\section{Polar and axial tensors and the parity of multipoles}

\subsection{Transformation laws}

Let $R$ be a real orthogonal $3\times3$ matrix and $U(R)$ the unitary operator that represents it. Repeated Cartesian indices are summed. The operators $T_{i_1\cdots i_n}$ form a polar tensor of rank $n$ if
\begin{equation}
U^\dagger T_{i_1\cdots i_n}U=R_{i_1j_1}\cdots R_{i_nj_n}\,T_{j_1\cdots j_n},
\label{eq:polar}
\end{equation}
and an axial tensor if the right-hand side carries an additional factor $\det R$. Position $\mathbf r$ and momentum $\mathbf p$ are polar vectors. For proper rotations $\det R=1$, and the two laws coincide.

The orbital angular momentum $l_i=\epsilon_{ijk}r_jp_k$ is axial. To show this, start from the definition of the determinant,
\begin{equation}
\epsilon_{ijk}R_{il}R_{jm}R_{kn}=\det R\;\epsilon_{lmn}.
\end{equation}
Multiplying by $R_{ql}$, summing over $l$ and using $R_{ql}R_{il}=\delta_{qi}$ gives
\begin{equation}
\epsilon_{qjk}R_{jm}R_{kn}=\det R\;R_{ql}\,\epsilon_{lmn}.
\end{equation}
Therefore
\begin{equation}
U^\dagger l_qU=\epsilon_{qjk}R_{jm}R_{kn}\,r_mp_n=\det R\;R_{ql}\,l_l .
\end{equation}

Inversion is $R=-1$, with $\det R=-1$. Its operator $\Pi$ is chosen with $\Pi^2=1$ and $\Pi^\dagger=\Pi$, and it acts as the identity on spin. Hence
\begin{equation}
\Pi\mathbf r\Pi=-\mathbf r,\qquad \Pi\mathbf p\Pi=-\mathbf p,\qquad \Pi\mathbf l\,\Pi=\mathbf l,\qquad \Pi\mathbf s\Pi=\mathbf s .
\label{eq:inv}
\end{equation}
A polar Cartesian tensor of rank $n$ thus has parity $(-1)^n$, and an axial one has parity $(-1)^{n+1}$.

\subsection{Tensors coupled from vectors}

Let a spherical tensor of rank $k$ be coupled from $n$ polar vectors $\mathbf v^{(1)},\ldots,\mathbf v^{(n)}$ and any number of axial vectors. Each component $T^k_q$ is a sum of products of vector components with numerical coefficients. Inserting $\Pi^2=1$ between neighbouring factors gives one factor $-1$ for each polar vector and $+1$ for each axial vector:
\begin{equation}
\Pi\,T^k_q\,\Pi=(-1)^n\,T^k_q .
\label{eq:count}
\end{equation}
The number of polar vectors fixes the parity; the rank $k$ does not enter. For example, $\mathbf r$ and $\mathbf r\times\mathbf p$ both have $k=1$, but they have $n=1$ and $n=2$ and so opposite parities.

\subsection{Electric and magnetic multipoles}

Consider electrons of charge $-e$ and mass $m_e$ in a radiation field with vector potential $\mathbf A$ and $\nabla\cdot\mathbf A=0$. To first order in $\mathbf A$ the nonrelativistic coupling is
\begin{equation}
H_1=\sum_{\rm electrons}\left[\frac{e}{m_e}\,\mathbf A(\mathbf r)\cdot\mathbf p+\frac{g\mu_{\rm B}}{\hbar}\,\mathbf s\cdot(\nabla\times\mathbf A)(\mathbf r)\right].
\label{eq:H1}
\end{equation}
With $f(\mathbf r)=j_\lambda(kr)Y_{\lambda\mu}(\hat{\mathbf r})$ and $\lambda\ge1$, the magnetic and electric multipole fields are, up to normalisation,
\begin{equation}
\mathbf A^{\rm M}=\mathbf r\times\nabla f,\qquad \mathbf A^{\rm E}=k^{-1}\,\nabla\times\mathbf A^{\rm M}.
\end{equation}
The operations $\mathbf r\times\nabla$ and $\nabla\times$ are covariant under rotations, so inserting these fields in \eqref{eq:H1} gives spherical tensor operators of rank $\lambda$.

Their parity follows from $f(-\mathbf r)=(-1)^\lambda f(\mathbf r)$. Differentiation of this relation gives $(\nabla f)(-\mathbf r)=(-1)^{\lambda+1}(\nabla f)(\mathbf r)$. The factor $\mathbf r$ in $\mathbf A^{\rm M}$ supplies one more sign, and the curl in $\mathbf A^{\rm E}$ again one more:
\begin{equation}
\mathbf A^{\rm M}(-\mathbf r)=(-1)^{\lambda}\mathbf A^{\rm M}(\mathbf r),\qquad
\mathbf A^{\rm E}(-\mathbf r)=(-1)^{\lambda+1}\mathbf A^{\rm E}(\mathbf r).
\label{eq:fields}
\end{equation}
In the orbital term, $\Pi\,\mathbf A(\mathbf r)\cdot\mathbf p\,\Pi=-\mathbf A(-\mathbf r)\cdot\mathbf p$. In the spin term $\mathbf s$ is even, while the curl changes the sign in \eqref{eq:fields}. Both terms therefore acquire the same factor, and
\begin{equation}
\boxed{\;\pi({\rm E}\lambda)=(-1)^\lambda,\qquad \pi({\rm M}\lambda)=(-1)^{\lambda+1}.\;}
\label{eq:result}
\end{equation}

The magnetic and electric fields of the same rank $\lambda=2$ are compared through their $x$ components on the line $x=y=z=s$, where $s\to-s$ is inversion. For the plot the radial function is replaced by a Gaussian, $f=xz\,e^{-r^2}$ in scaled coordinates, and the factor $k^{-1}$ in $\mathbf A^{\rm E}$ is omitted; neither change affects the parity. The magnetic curve is even and the electric curve odd, so that with the odd $\mathbf p$ the orbital coupling is odd for M2 and even for E2.

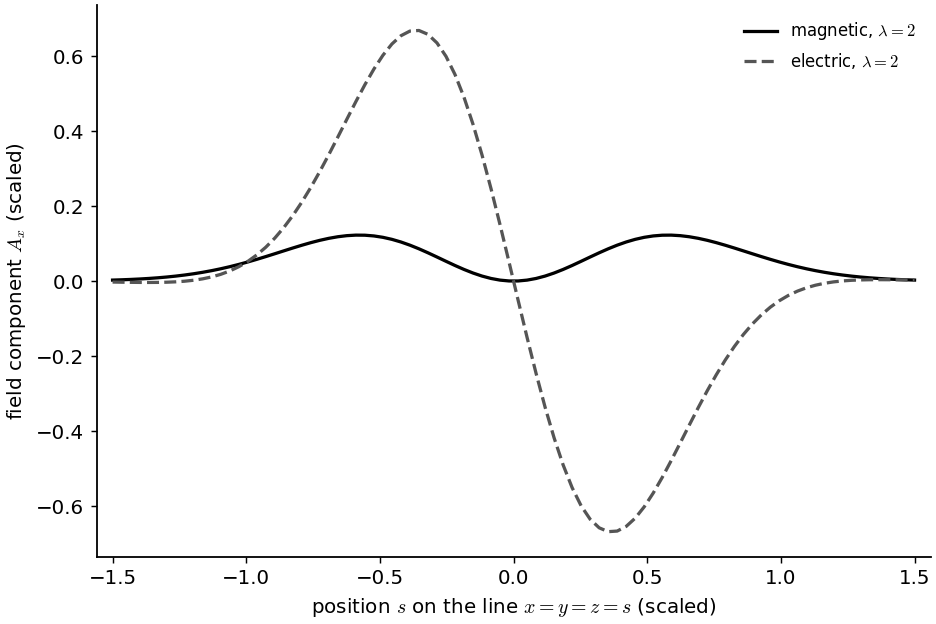

The count \eqref{eq:count} gives the same result for the long-wavelength moments. The electric moment $r^\lambda Y_{\lambda\mu}$ is a homogeneous polynomial of degree $\lambda$ in the components of $\mathbf r$, so $n=\lambda$. For the magnetic field,
\begin{equation}
(\mathbf r\times\nabla f)\cdot\mathbf p=-(\nabla f)\cdot\mathbf l .
\label{eq:magl}
\end{equation}
At lowest order in $kr$, $f$ is proportional to $r^\lambda Y_{\lambda\mu}$. Its gradient contains $\lambda-1$ position vectors and is contracted with the axial vector $\mathbf l$, so $n=\lambda-1$.

\subsection{Selection rules and property tensors}

Let $\Pi|a\rangle=\pi_a|a\rangle$ and $\Pi|b\rangle=\pi_b|b\rangle$, and let $T$ have parity $\pi_T$. Then
\begin{equation}
\langle b|T|a\rangle=\langle b|\Pi(\Pi T\Pi)\Pi|a\rangle=\pi_b\pi_T\pi_a\langle b|T|a\rangle .
\end{equation}
The matrix element vanishes unless $\pi_a\pi_b=\pi_T$. For states of sharp total angular momentum, the Wigner--Eckart theorem adds the condition $|J_a-J_b|\le\lambda\le J_a+J_b$.

For a system whose density operator satisfies $\Pi\rho\Pi=\rho$, cyclic invariance of the trace gives
\begin{equation}
{\rm Tr}(\rho T)={\rm Tr}(\Pi\rho\Pi\,T)={\rm Tr}(\rho\,\Pi T\Pi)=\pi_T\,{\rm Tr}(\rho T),
\end{equation}
so every expectation value of an odd tensor vanishes.

The same holds for response tensors. Let an observable $O$ of parity $\eta_O$ respond to fields $F^{(1)},\ldots,F^{(N)}$ of parities $\eta_1,\ldots,\eta_N$ through
\begin{equation}
O_i=\chi_{ij_1\cdots j_N}F^{(1)}_{j_1}\cdots F^{(N)}_{j_N},
\end{equation}
with $\chi$ taken symmetric in the indices of identical fields, which makes it unique. Assume that the dynamics is invariant under inversion and that the system coincides with its inverted copy. Inverting the whole arrangement then changes $O$ and the fields by their signs and leaves $\chi$ unchanged. Hence
\begin{equation}
\chi=\eta_O\,\eta_1\cdots\eta_N\,\chi ,
\end{equation}
and $\chi$ vanishes if the product of signs is $-1$. The second-order polarisation $P_i=\chi_{ijk}E_jE_k$ has the product $(-1)^3$ and vanishes. So does the linear coefficient between the polar $\mathbf P$ and the axial $\mathbf B$, although it has rank two.

\subsection{Forbidden lines within $2p^4$ of atomic oxygen}

An oxygen atom in an oxygen plasma is modelled as isolated, with a fixed spinless nucleus at the origin. An orbital with quantum number $l$ has parity $(-1)^l$. The configuration $1s^22s^22p^4$ therefore has parity $(-1)^4=+1$, and so have all levels of its terms $^3P$, $^1D$ and $^1S$. By \eqref{eq:result}, transitions among them require even $\lambda$ for E$\lambda$ and odd $\lambda$ for M$\lambda$. Every E1 amplitude is zero, which makes the lines forbidden. Together with the triangle condition, symmetry leaves these multipoles:

\begin{center}
\begin{tabular}{ll}
\hline
Transition & Multipoles left by parity and angular momentum\\
\hline
$^1D_2\to{}^3P_2$ & M1, E2, M3, E4\\
$^1D_2\to{}^3P_1$ & M1, E2, M3\\
$^1D_2\to{}^3P_0$ & E2\\
$^1S_0\to{}^3P_2$ & E2\\
$^1S_0\to{}^3P_1$ & M1\\
$^1S_0\to{}^3P_0$ & none\\
$^1S_0\to{}^1D_2$ & E2\\
\hline
\end{tabular}
\end{center}

For $^1S_0\to{}^1D_2$ the triangle condition requires $\lambda=2$, and parity removes M2. The E2 rate is now calculated for a single configuration without spin--orbit coupling, with the same $2p$ orbital in both terms.

\paragraph{Emission rate.} Define $Q_{ij}=-e\sum(r_ir_j-\tfrac13\delta_{ij}r^2)$, summed over electrons. At long wavelength the quadrupole coupling is $-\tfrac12Q_{ij}\partial_iE_j$. For a photon with direction $\mathbf n$, polarisation $\boldsymbol\varepsilon$ and wavenumber $k$ in a volume $V$, the field amplitude is $\sqrt{\hbar ck/2\varepsilon_0V}$, and the density of modes per energy and solid angle is $Vk^2/[(2\pi)^3\hbar c]$. The golden rule gives
\begin{equation}
\frac{dA}{d\Omega}=\frac{k^5}{32\pi^2\varepsilon_0\hbar}\sum_{f,\boldsymbol\varepsilon}\left|n_i\varepsilon_jW_{ij}\right|^2,\qquad W_{ij}=\langle f|Q_{ij}|{}^1S\rangle .
\end{equation}
The polarisation sum is $|W\mathbf n|^2-|\mathbf n\cdot W\mathbf n|^2$. With
\begin{equation}
\int n_in_j\,d\Omega=\frac{4\pi}{3}\delta_{ij},\qquad
\int n_in_jn_kn_l\,d\Omega=\frac{4\pi}{15}(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})
\label{eq:ang}
\end{equation}
and $W$ symmetric and traceless, its integral is $(\tfrac{4\pi}{3}-\tfrac{8\pi}{15})|W|^2=\tfrac{4\pi}{5}|W|^2$, where $|W|^2=W_{ij}W_{ij}^*$. Thus
\begin{equation}
A=\frac{k^5}{40\pi\varepsilon_0\hbar}\,S,\qquad S=\sum_f|W|^2 .
\label{eq:rate}
\end{equation}

\paragraph{Line strength.} For fixed $i,j$, let $q$ be the real symmetric traceless matrix of the one-electron operator $-e(r_ir_j-\tfrac13\delta_{ij}r^2)$ between the real orbitals $p_a,p_b$. With $a_{a\sigma}$ the annihilation operator for orbital $a$ and spin $\sigma$, anticommutation gives
\begin{equation}
\sum_{ab\sigma}q_{ab}\,a^\dagger_{a\sigma}a_{b\sigma}=2\,{\rm Tr}\,q-\sum_{ab\sigma}q_{ab}\,a_{b\sigma}a^\dagger_{a\sigma},
\end{equation}
and ${\rm Tr}\,q=0$. The four electrons can be replaced by two holes with $q\to-q$, which leaves $S$ unchanged. The orbital part of the two-hole $^1S$ state is $|S\rangle=3^{-1/2}\sum_a|aa\rangle$, so
\begin{equation}
(q\otimes1+1\otimes q)|S\rangle=\frac{2}{\sqrt3}\sum_{ab}q_{ab}|ab\rangle,
\label{eq:two}
\end{equation}
with squared norm $\tfrac43{\rm Tr}\,q^2$. Because $q$ is symmetric and traceless, this vector has $L=2$ and lies entirely in $^1D$. The sum over $f$ therefore equals the squared norm.

The angular part of $p_a$ is $\sqrt{3/4\pi}\,n_a$. With \eqref{eq:ang},
\begin{equation}
q_{ab}=-\frac{e\langle r^2\rangle}{5}\left(\delta_{ai}\delta_{bj}+\delta_{aj}\delta_{bi}-\tfrac23\delta_{ab}\delta_{ij}\right).
\label{eq:q}
\end{equation}
Squaring the bracket and summing over $a,b,i,j$ gives $24-8+4=20$. Hence
\begin{equation}
S=\frac43\cdot\frac{20}{25}\,e^2\langle r^2\rangle^2=\frac{16}{15}\,e^2\langle r^2\rangle^2,
\qquad
A=\frac{2e^2\langle r^2\rangle^2k^5}{75\pi\varepsilon_0\hbar}.
\label{eq:A}
\end{equation}

\paragraph{Numbers.} Take an assumed transition energy of 2.2~eV and an assumed mean square radius $\langle r^2\rangle$ of 0.56~\AA$^2$ for the $2p$ orbital. The wavelength is 564~nm. The long-wavelength parameter $k^2\langle r^2\rangle$ is 7.0 × 10⁻⁷, small compared with one as the derivation requires. Equation \eqref{eq:A} gives
\begin{center}
$A({}^1S_0\to{}^1D_2)=$ 1.26~s$^{-1}$
\end{center}
for the model atom. This rate is carried by E2 radiation alone: parity excludes M2, and angular momentum excludes every other $\lambda$.